Wall forces and roughness matrix elements: a wrong attempt and its repair

The attempt in section 2 is wrong. It puts the field at the surface where the density-weighted mean field belongs.

1. Model and conventions

An undoped film fills 0 < z < W between hard walls. The front gate lies on the side z = 0 and the back gate on the side z = W. The film stands for an InGaAs channel with W = 8 nm and an electron sheet density n_s = 2.0 × 10¹² cm⁻². We assume one isotropic, parabolic, spin-degenerate band of mass m_z = 0.05 m_e and a permittivity ε = 14 ε₀. All numbers below belong to this model.

The electrons have charge −e. We treat them in the Hartree approximation at zero temperature, all in the lowest subband. Its real, normalised envelope obeys

  −(ħ²/2m_z)ψ″ + V(z)ψ = Eψ,  ψ(0) = ψ(W) = 0.  (1)

Primes denote d/dz, integrals run from 0 to W unless marked otherwise, and ⟨g⟩ = ∫gψ² dz. F(z) is the z component of the electric field, so dV/dz = eF, and a positive F pushes electrons towards the front wall. Gauss's law gives

  dF/dz = −(e n_s/ε)ψ²,  F_s − F_b = e n_s/ε = 25.9 mV/nm,  (2)

where F_s = F(0) and F_b = F(W) are taken just inside the film. With no fixed charge in the stack, the front gate carries the charge εF_s per unit area and the back gate −εF_b. We specify the back-gate bias by F_b and adjust the front gate to keep n_s fixed.

Roughness moves the walls to z = Δ₀ and z = W + Δ_W. "Bare" means that V(z) is held fixed while they move, so screening and displaced charge are excluded by definition. Let χ be the state between the moved walls, with energy E + δE, continued smoothly past them where needed. Multiply its equation by ψ and (1) by χ, subtract, and integrate:

  δE ∫ψχ dz = (ħ²/2m_z)[χ(W)ψ′(W) − χ(0)ψ′(0)].

To first order in the displacements, χ(0) = −Δ₀ψ′(0), χ(W) = −Δ_Wψ′(W), and the integral on the left can be set to 1. Hence

  δE = f₀Δ₀ − f_WΔ_W,
  f₀ = (ħ²/2m_z)ψ′(0)²,  f_W = (ħ²/2m_z)ψ′(W)².  (3)

Here f₀ and f_W are the forces with which the two walls push the electron into the film. For small displacements that vary slowly along the film, δE acts as an in-plane potential. Its Fourier component at wave vector q is the bare intrasubband matrix element M(q). We need two cases:

  Conformal roughness, Δ₀ = Δ_W = Δ:  M(q) = (f₀ − f_W)Δ(q).
  Front roughness, Δ_W = 0:  M(q) = f₀Δ₀(q).

In the Born approximation the scattering rate is proportional to |M|². For a given roughness spectrum, a force that is wrong by some factor makes the bare rate wrong by the square of that factor.

2. The attempt (wrong)

(A1) Moving both walls by Δ is equivalent to moving the potential by −Δ. The electron then sees V(z + Δ), so to first order the perturbation is eFΔ.

(A2) The roughness sits at the interface, so we take the field there: δE = eF_sΔ.

(A3) Comparison with (3) gives

  f₀ − f_W = eF_s.  (wrong)

At F_b = 0 this predicts a conformal matrix element per unit displacement of 25.9 meV/nm. For front roughness it predicts f₀ = f_W + eF_s.

3. The symptom

Bias the back gate until both gates carry the same charge, so that F_b = −F_s. By (2), F_s is then e n_s/2ε. The problem is now symmetric under z → W − z, and its symmetric solution has ψ′(0)² = ψ′(W)². Equation (3) therefore demands f₀ − f_W = 0, whereas (A3) gives 12.9 meV/nm.

At this bias the fields of the two gate charges cancel inside the film. The force in (A3) would have to be a net force of the electron sheet on itself.

A second check works at any bias. Nothing in the argument of (A2) singles out the front interface, and at the back interface it gives f₀ − f_W = eF_b. The two answers for the same quantity differ by e²n_s/ε.

4. The faulty line

Line (A1) is correct, and the fault is in (A2). The perturbation eF(z)Δ extends across the film, and first-order perturbation theory weights it with ψ². That weight vanishes at z = 0, the very point where (A2) samples the field.

By (2), F falls monotonically from F_s to F_b, so ⟨F⟩ < F_s for n_s > 0. As n_s → 0 the field becomes uniform and the two agree. A check on an empty film therefore cannot reveal the slip.

5. The mended derivation

Multiply (1) by 2ψ′. Since 2ψ′ψ″ = (ψ′²)′ and 2ψψ′ = (ψ²)′, integration across the film gives

  (ħ²/2m_z)[ψ′(0)² − ψ′(W)²] + ∫V(ψ²)′ dz = E[ψ(W)² − ψ(0)²] = 0.

Integrate the term with V by parts. Its boundary part vanishes with ψ, which leaves −⟨dV/dz⟩. The result is the wall-force theorem:

  (ħ²/2m_z)[ψ′(0)² − ψ′(W)²] = ⟨dV/dz⟩,  that is,  f₀ − f_W = e⟨F⟩.  (4)

It holds for any eigenstate of (1), given hard walls, a constant mass and a continuously differentiable V. It says that the net force from the walls balances the mean electric force −e⟨F⟩ on the carrier.

If W → ∞ and the state stays bound to the front wall, f_W vanishes and

  M(q)/Δ₀(q) = f₀ = e⟨F⟩.  (5)

With one wall, the bare matrix element per unit displacement thus equals the magnitude of the mean electric force on the carrier.

To evaluate ⟨F⟩, let Q(z) be the integral of ψ² from 0 to z, which rises from 0 to 1. Equation (2) gives F = F_s − (e n_s/ε)Q. Because ψ² dz = dQ, the mean of Q is the integral of Q dQ from 0 to 1, which is 1/2. Hence

  ⟨F⟩ = F_s − e n_s/2ε = (F_s + F_b)/2.  (6)

The shape of ψ has dropped out, on the premises of an undoped film and one occupied subband. The mean field is the field that the two gate charges produce by themselves. The remainder of F_s, namely e n_s/2ε, is the electrons' own field at the front face. Equation (6) treats both faces alike and vanishes for F_b = −F_s, so both symptoms are gone.

6. The size of the error

By (4) and (6), the attempt overstates f₀ − f_W at every back-gate bias by

  eF_s − e⟨F⟩ = e²n_s/2ε = 12.9 meV/nm.

If the attempt is supplied with the correct f_W, it overstates f₀ by the same amount. The ratios of wrong to correct bare rates are then

  conformal roughness:  R_c = (F_s/⟨F⟩)²,
  front roughness:  R_f = [1 + e²n_s/(2εf₀)]².

To get f₀ and f_W separately, we iterate (1) and (2) to self-consistency in a basis of 16 sine functions, keeping the density's cosine series through cos(6πz/W). The wall slopes then give the forces by (3).

  Quantity | Symmetric bias | Uncharged back gate | Negative back gate
  F_b (mV/nm) | -12.9 | 0 | 15.0
  F_s (mV/nm) | 12.9 | 25.9 | 40.9
  ⟨F⟩ (mV/nm) | 0 | 12.9 | 27.9
  f₀ (meV/nm) | 30.7 | 37.7 | 46.8
  f_W (meV/nm) | 30.7 | 24.7 | 18.9
  R_c | correct rate is zero | 4.00 | 2.14
  R_f | 2.02 | 1.80 | 1.63

The computed f₀ − f_W vanishes at symmetric bias and matches e⟨F⟩ from (6) to within 1 % at the other two biases. The Fermi level lies πħ²n_s/m_z = 95.8 meV above the subband edge. This is below the smallest spacing to the second subband in the table's three cases, 346 meV, so the premise of one occupied subband holds.

The repair replaces the interface field in (A3) by the mean field of (4) and (6), and the plot compares the resulting f₀ − f_W as a function of F_b, at fixed W = 8 nm and n_s = 2.0 × 10¹² cm⁻². The three self-consistent results fall on the line e⟨F⟩, which passes through zero at symmetric bias. At every bias the attempt eF_s lies e²n_s/2ε = 12.9 meV/nm above this line, and its back-interface version eF_b lies equally far below.

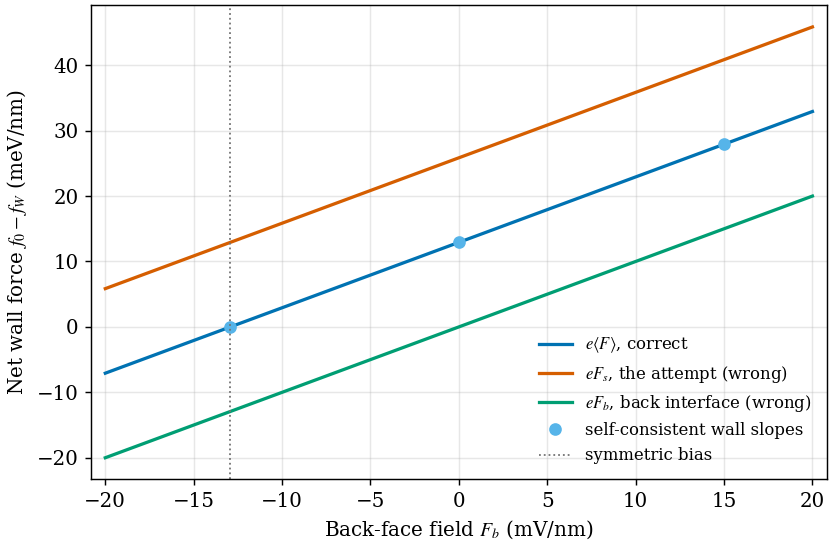

This film needs the two-wall form (4) rather than (5), because at F_b = 0 the back wall still pushes with 0.66 times the force of the front wall. At that bias the slip doubles the conformal matrix element and makes the conformal rate 4 times too large. It makes the front-roughness rate too large by a factor of 1.80.